Student: A donor spin in silicon sits next to a trap that switches between two charge states, and the spin precesses at a different frequency in each. I want its Hahn-echo signal. Why can't I compute the variance of the phase and exponentiate?

Lecturer: That step takes the phase to be Gaussian, and you haven't shown that it is. We can find the signal without assuming a distribution for the phase, and then set your answer beside it. There are three premises.

First, the trap shifts the frequency of the spin and does not flip it. In the frame rotating at the mean precession frequency, the Hamiltonian is

H(u) = (ħ/2) v ξ(u) σ_z.   (1)

Here u is the running time, σ_z is a Pauli matrix, ξ = ±1 labels the state of the trap, and v > 0 is an angular frequency. The frequency offset is +v or −v, so a jump changes it by 2v. No other noise or relaxation acts on the spin.

Second, ξ is a classical Markov process, called random telegraph noise. In a short interval du it changes sign with probability g du, whatever its present sign, its past and the state of the spin. At u = 0 the two signs are equally likely, which is the stationary distribution.

Third, the spin starts along +x, receives an instantaneous π rotation about x at u = τ, and is read out at t = 2τ. Thus t is the total length of the sequence. The pulse leaves the trap undisturbed. The echo signal E(t) is the expectation value of σ_x at readout, averaged over the histories of the trap, and ⟨…⟩ denotes that average.

Student: Equal rates in both directions look suspicious. A trap in thermal equilibrium has to obey detailed balance.

Lecturer: Detailed balance makes the ratio of the two rates exp(−ΔF/k_BT), where ΔF is the free-energy difference between the trap states, k_B is Boltzmann's constant and T is the temperature. Our second premise therefore describes a trap with ΔF = 0. The common rate g may still depend on temperature, and we carry it as a parameter until the end.

Now follow one history. The off-diagonal element ρ↑↓ of the spin's density matrix starts at 1/2. By (1) it becomes (1/2)exp(−iφ₁) just before the pulse, where φ₁ is the integral of vξ over the first half. The pulse exchanges up and down, which turns the element into its complex conjugate, (1/2)exp(+iφ₁). The second half multiplies it by exp(−iφ₂), where φ₂ is the integral of vξ from τ to 2τ. So σ_x has the expectation value cos(φ₁ − φ₂).

To treat both halves together, let s(u) be +1 before the pulse and −1 after it, and define

φ(u) = v ∫₀ᵘ s(u′) ξ(u′) du′,   E(t) = ⟨cos φ(t)⟩ = ⟨exp[iφ(t)]⟩.   (2)

The last equality holds because reversing the sign of ξ maps each history onto an equally likely one with the opposite phase, so ⟨sin φ⟩ = 0.

Student: That average runs over any number of jumps at any times. And I can't write a closed equation for it, because the rate of change of the phase depends on ξ, which the average has thrown away.

Lecturer: Then keep ξ. Let f₊(u) be the average of exp[iφ(u)] with each history counted if ξ(u) = +1 and replaced by zero otherwise. Define f₋(u) in the same way for ξ(u) = −1. Their sum is the full average, and both start at 1/2.

A history that is in the state + at u + du got there in one of two ways, to first order in du. Either it was in + and stayed, with probability 1 − g du, gaining the phase factor 1 + isv du. Or it was in − and jumped, with probability g du. The phase gained during that interval changes the second contribution at order du². Hence

f₊(u + du) = (1 − g du)(1 + isv du) f₊(u) + g du f₋(u) + O(du²).

Student: You pulled the jump probability out of the average. The accumulated phase depends on the earlier jumps, so why isn't it correlated with the next one?

Lecturer: That is where the Markov premise enters. Given the present state of the trap, the chance of a jump is independent of the past, and φ(u) is a function of the past. So the average factorises. Let du go to zero and repeat the argument for the other state:

df₊/du = (isv − g) f₊ + g f₋,
df₋/du = (−isv − g) f₋ + g f₊.   (3)

Introduce S = f₊ + f₋ and D = −i(f₊ − f₋). Adding the two equations cancels the jump terms and gives dS/du = isv(f₊ − f₋). Subtracting them gives d(f₊ − f₋)/du = isvS − 2g(f₊ − f₋). Since f₊ − f₋ = iD,

dS/du = −svD,
dD/du = svS − 2gD,   (4)

with S(0) = 1 and D(0) = 0. The coefficients and initial values are real, so S and D stay real. Then S = ⟨cos φ⟩ is the coherence, and D = ⟨ξ sin φ⟩ measures the correlation between the phase and the present state of the trap.

Student: The coefficients aren't constant, though. The sign s changes at the pulse.

Lecturer: They are constant within each half, so we solve each half and join the solutions. For the column vector (S, D), the matrix of (4) is −gI + K, where I is the unit matrix and, written row by row,

K = [[g, −sv], [sv, −g]].

Square it. Each diagonal element is g² − v², and the off-diagonal elements are −gsv + gsv = 0 and gsv − gsv = 0. Therefore

K² = m²I,   with m² = g² − v².

In the power series of exp(Kτ), the even powers are thus multiples of I and the odd powers are multiples of K. They sum to a hyperbolic cosine and a hyperbolic sine, and the propagator over a time τ is

exp(−gτ)(cI + wK),   c = cosh(mτ),   w = sinh(mτ)/m.   (5)

Student: You haven't said which root m is. It is imaginary for v > g, and for v = g you divide by zero.

Lecturer: Both c and w are power series in m² with real coefficients: c = 1 + m²τ²/2 + … and w = τ + m²τ³/6 + …. They are real for either sign of m², they don't depend on the choice of root, and at m = 0 they equal 1 and τ.

Apply (5) with s = +1 to the initial vector (1, 0). Just before the pulse,

S(τ) = exp(−gτ)(c + gw),
D(τ) = exp(−gτ) vw.   (6)

No pulse has acted yet, so S(τ) is also the free-induction signal after a time τ.

Student: Then the second half should contribute the same factor again, and the echo is S(τ)².

Lecturer: That would follow if the phases of the two halves were independent. But the trap begins the second half in the state in which it ended the first, and that state is correlated with the first phase through D. The phase φ(u) is continuous at the pulse and the trap is undisturbed, so the whole vector (6) is the initial condition for the second half. With s = −1, the first row of the propagator (5) is exp(−gτ)(c + gw, vw). Multiplying it into (6) gives

E(t) = exp(−2gτ)[(c + gw)² + v²w²] = S(τ)² + D(τ)².   (7)

Your product is the first term. The second is what the memory of the trap adds.

Now expand the bracket as c² + 2gcw + (g² + v²)w² and use the double-argument formulas with t = 2τ:

c² = [cosh(mt) + 1]/2,
2cw = sinh(mt)/m,
w² = [cosh(mt) − 1]/(2m²).

The coefficient of cosh(mt) is (m² + g² + v²)/(2m²) = g²/m². The constant term is (m² − g² − v²)/(2m²) = −v²/m². The result is

E(t) = exp(−gt) [(g² cosh(mt) − v²)/m² + (g/m) sinh(mt)].   (8)

We expanded in neither v nor g. Under the three premises, (8) holds for any ratio v/g and any t ≥ 0.

Student: Then it has to give a perfect echo for a frozen trap, and for a trap that isn't coupled.

Lecturer: For g = 0 we have m² = −v², and the bracket is −v²/m² = 1, so E = 1. For v = 0 we have m = g, and the bracket is cosh(gt) + sinh(gt) = exp(gt), so again E = 1.

At v = g, write the first term of the bracket as 1 + g²[cosh(mt) − 1]/m² and let m go to zero. This gives

E(t) = exp(−gt)(1 + gt + g²t²/2).

For v > g put m = iΩ, with Ω = √(v² − g²). Then cosh(mt) = cos(Ωt) and sinh(mt)/m = sin(Ωt)/Ω, so

E(t) = exp(−gt) [(v² − g² cos(Ωt))/Ω² + (g/Ω) sin(Ωt)].   (9)

Student: So for strong coupling the echo oscillates. It should revive, and perhaps change sign.

Lecturer: It does neither. By (7) it is a sum of two squares. They cannot vanish together, because D = 0 requires w = 0, and the identity c² − m²w² = 1 then gives c = ±1. So E is positive.

For the slope, differentiate (7), remembering that τ = t/2, and use (4) with s = +1:

dE/dt = S dS/dτ + D dD/dτ = −vSD + vSD − 2gD² = −2gD².

Inserting (6),

dE/dt = −2gv² exp(−gt) sinh²(mt/2)/m².   (10)

Since D is real, the slope is never positive, and there is no revival. For v ≤ g the quantity w has no zero at positive τ, so the slope is strictly negative for t > 0. For v > g,

dE/dt = −(2gv²/Ω²) exp(−gt) sin²(Ωt/2).

It is the slope that oscillates. It touches zero whenever Ωt is a multiple of 2π. At those times the sine in (9) is 0, the cosine is 1, and the bracket is (v² − g²)/Ω² = 1. Thus

tₙ = 2πn/Ω,   E(tₙ) = exp(−gtₙ),   n = 1, 2, 3, ….   (11)

Near tₙ the slope is proportional to −(t − tₙ)², so the first and second derivatives of E both vanish there. The echo descends as a staircase, with a plateau at each tₙ. The position and height of the first plateau determine both parameters:

g = −ln E(t₁)/t₁,   v = √[g² + (2π/t₁)²].   (12)

Student: I don't see how the decay can pause. The trap keeps jumping at the same rate while the signal sits on a plateau.

Lecturer: Sort the histories by their number of jumps. The trap leaves either state at the rate g, so a history without a jump has probability exp(−gt). Its two halves cancel, and its phase is zero.

A single jump between u and u + du has probability exp(−gu) g du exp[−g(t − u)] = g exp(−gt) du. Take ξ(0) = +1. If the jump precedes the pulse, (2) gives the phase v[u − (τ − u) + τ] = 2vu. If it follows the pulse, the phase is v[τ − (u − τ) + (t − u)] = 2v(t − u). The opposite initial state reverses the sign and leaves the cosine unchanged. The two halves contribute equally, and the single-jump histories add

2g exp(−gt) ∫ cos(2vu) du = exp(−gt)(g/v) sin(vt),

with the integral taken from 0 to t/2. Histories with more jumps carry higher powers of g. To first order in g at fixed v and t, then,

E = 1 − gt + (g/v) sin(vt),   dE/dt = −g[1 − cos(vt)],

which agrees with (9), since Ω = v to that order. The single-jump phases range in size from 0 to vt, the largest coming from a jump at the pulse. Lengthening the sequence adds new jump times at that end of the range. When vt is a multiple of 2π, those added jumps turn the spin through whole revolutions and cost no signal. That is the pause.

Student: Now compare it with my method. A Gaussian noise with the same two-time correlation has the same spectrum. How different can its echo be?

Lecturer: The phase is linear in the noise, so the two noises give the same ⟨φ²⟩. For a Gaussian phase of zero mean the signal is

E_G(t) = exp(−χ),   χ = ⟨φ²⟩/2.

We can read χ from what we have. The phase is proportional to v and bounded by vt, so we may expand ⟨cos φ⟩ = 1 − ⟨φ²⟩/2 + … term by term, and −χ is the term of order v² in E. The slope (10) already carries a factor v², so to that order we set m = g in the rest of it:

dχ/dt = (2v²/g) exp(−gt) sinh²(gt/2) = (v²/(2g)) [1 − exp(−gt)]².

Expand the square and integrate from χ(0) = 0:

χ = (v²/(4g²)) [2gt − 3 + 4 exp(−gt) − exp(−2gt)].   (13)

At short times dχ/dt begins as gv²t²/2, and so does −dE/dt from (10). Both signals therefore start as 1 − gv²t³/6. But dχ/dt is strictly positive for t > 0, so the Gaussian signal has no plateau for any v and g.

It can also break a bound that the telegraph signal must obey. The histories without a jump contribute exp(−gt) to ⟨cos φ⟩. The rest have total probability 1 − exp(−gt), and their cosines are at least −1. Hence

E(t) ≥ 2 exp(−gt) − 1,   (14)

however large v is. In contrast, χ grows as v² at fixed g and t, so E_G tends to zero. For gt < ln 2 and large enough v it falls below the bound. The telegraph phase has a finite probability of being zero, which a Gaussian of nonzero variance lacks. Two noises with the same spectrum can thus give different echoes.

Student: With many jumps during the sequence, the phase is a sum of many small pieces. My answer should come back then.

Lecturer: It does, and we can show in which limit. For g > v take m positive and write the hyperbolic functions in (8) as exponentials:

E(t) = [g(g + m)/(2m²)] exp[−(g − m)t] + [g(g − m)/(2m²)] exp[−(g + m)t] − (v²/m²) exp(−gt).   (15)

The slowest rate is g − m = v²/(g + m). Let g grow without limit while Γ = v²/(2g) and t stay fixed. Then m/g tends to 1, the first amplitude tends to 1, the other two tend to zero, and g − m tends to Γ. So E tends to exp(−Γt). In the same limit (13) gives χ → Γt, and the two answers coincide. At fixed v the rate Γ falls as the trap gets faster, which is motional narrowing.

Student: Then a faster trap shortens the echo according to (11) and lengthens it according to (15). I want one coherence time that covers both cases, and a staircase has no single decay constant.

Lecturer: Define the coherence time t_c as the area under E(t) from zero to infinity. For a simple exponential this is its decay time. For positive g and v, the real part of m is smaller in size than g, so the three integrals we need converge. The functions exp(−gt), exp(−gt) cosh(mt) and exp(−gt) sinh(mt) have the areas 1/g, g/(g² − m²) and m/(g² − m²). Since g² − m² = v², equation (8) gives

t_c = (g³/v² − v²/g)/m² + g/v².

The first term is (g⁴ − v⁴)/(gv²m²) = (g² + v²)/(gv²). Therefore

t_c = 1/g + 2g/v².   (16)

At v = g this is 3/g, which is also the area under our expression for that case. The first term is the mean waiting time for a jump, and the second is the narrowing time 1/Γ. The derivative with respect to g is −1/g² + 2/v², and the second derivative is positive. So the coherence time has a minimum,

t_c = 2√2/v at g = v/√2.   (17)

Student: So warming the trap could improve the coherence of the donor. Show me that with numbers.

Lecturer: Take a model donor and trap with three assumed parameters, so that the results belong to this model. The coupling is assumed to be v/(2π) = 1 kHz, independent of temperature, which means v = 6280 s⁻¹. The rate is assumed to follow the activated law

g(T) = g₀ exp(−U/k_BT),

with an assumed prefactor g₀ = 10⁸ s⁻¹ and an assumed barrier U = 2 meV. For a sequence of total length t = 1 ms, equations (8), (9), (13) and (16) give:

T = 1.8 K:  g = 251 s⁻¹,  t_c = 3.99 ms,  E = 0.778,  E_G = 0.253
T = 2.0 K:  g = 912 s⁻¹,  t_c = 1.14 ms,  E = 0.398,  E_G = 0.0408
T = 2.3 K:  g = 4150 s⁻¹,  t_c = 0.451 ms,  E = 0.0140,  E_G = 0.0462
T = 3.0 K:  g = 4.37 × 10⁴ s⁻¹,  t_c = 2.24 ms,  E = 0.645,  E_G = 0.646
T = 4.0 K:  g = 3.02 × 10⁵ s⁻¹,  t_c = 15.3 ms,  E = 0.937,  E_G = 0.937

At 1.8 K the ratio g/v is 0.0400, so the echo is a staircase. By (11) its first plateau lies at 1.001 ms with height 0.778, and its second at 2.002 ms with height 0.605.

The staircase flattens at t₁ and t₂, just where it crosses exp(−gt), the probability that the trap has not jumped. The plot shows (9) against the length of the sequence at 1.8 K, with g = 251 s⁻¹ and v/(2π) = 1 kHz, together with your Gaussian signal and the bound (14). The two signals start alike, but yours falls without a pause and drops below the bound before the first plateau is reached.

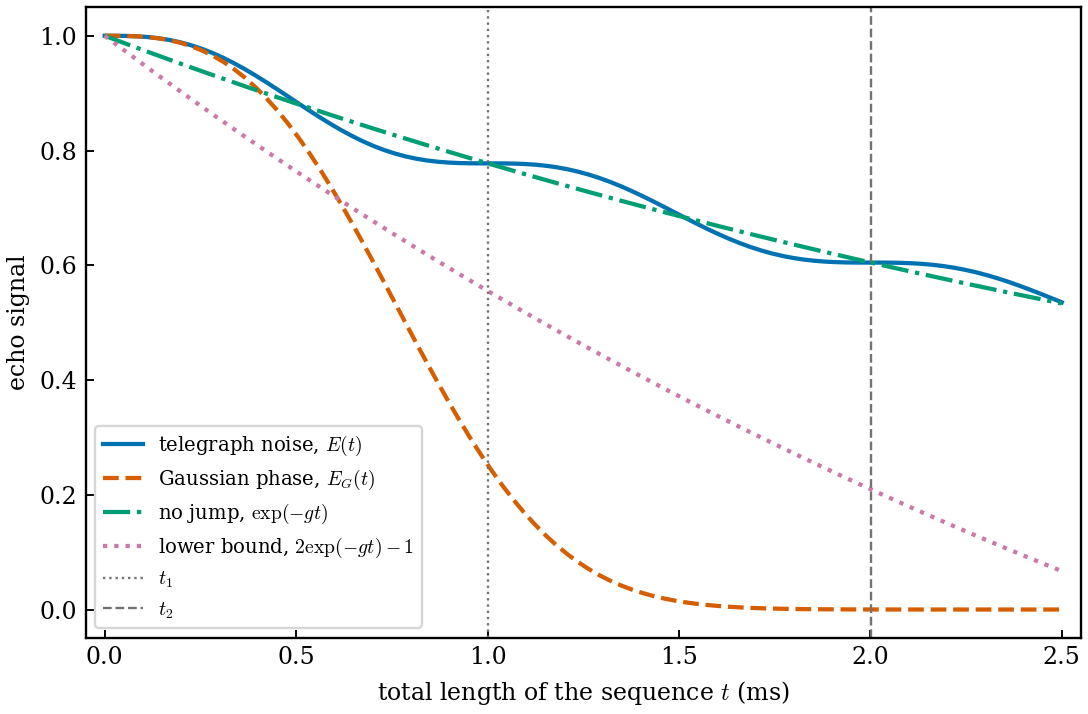

Student: And at that temperature the bound (14) requires a signal of at least 0.556 for our sequence, while my Gaussian formula gives 0.253. It fails there, although at 4.0 K, where g/v is 48.1, it agrees with (8) to within one part in 10³. Where between them does the coherence turn around?

Lecturer: Invert the activated law, T = U/[k_B ln(g₀/g)], and insert g = v/√2 from (17). The coherence time is shortest at 2.32 K, where it is 0.450 ms. The plateaus persist up to the higher temperature at which g = v, namely 2.40 K. As that temperature is approached from below, Ω tends to zero, and by (11) they move out to infinite time and zero height. Above it the echo decays without steps, and further warming lengthens the coherence time of the model donor, to 15.3 ms at 4.0 K.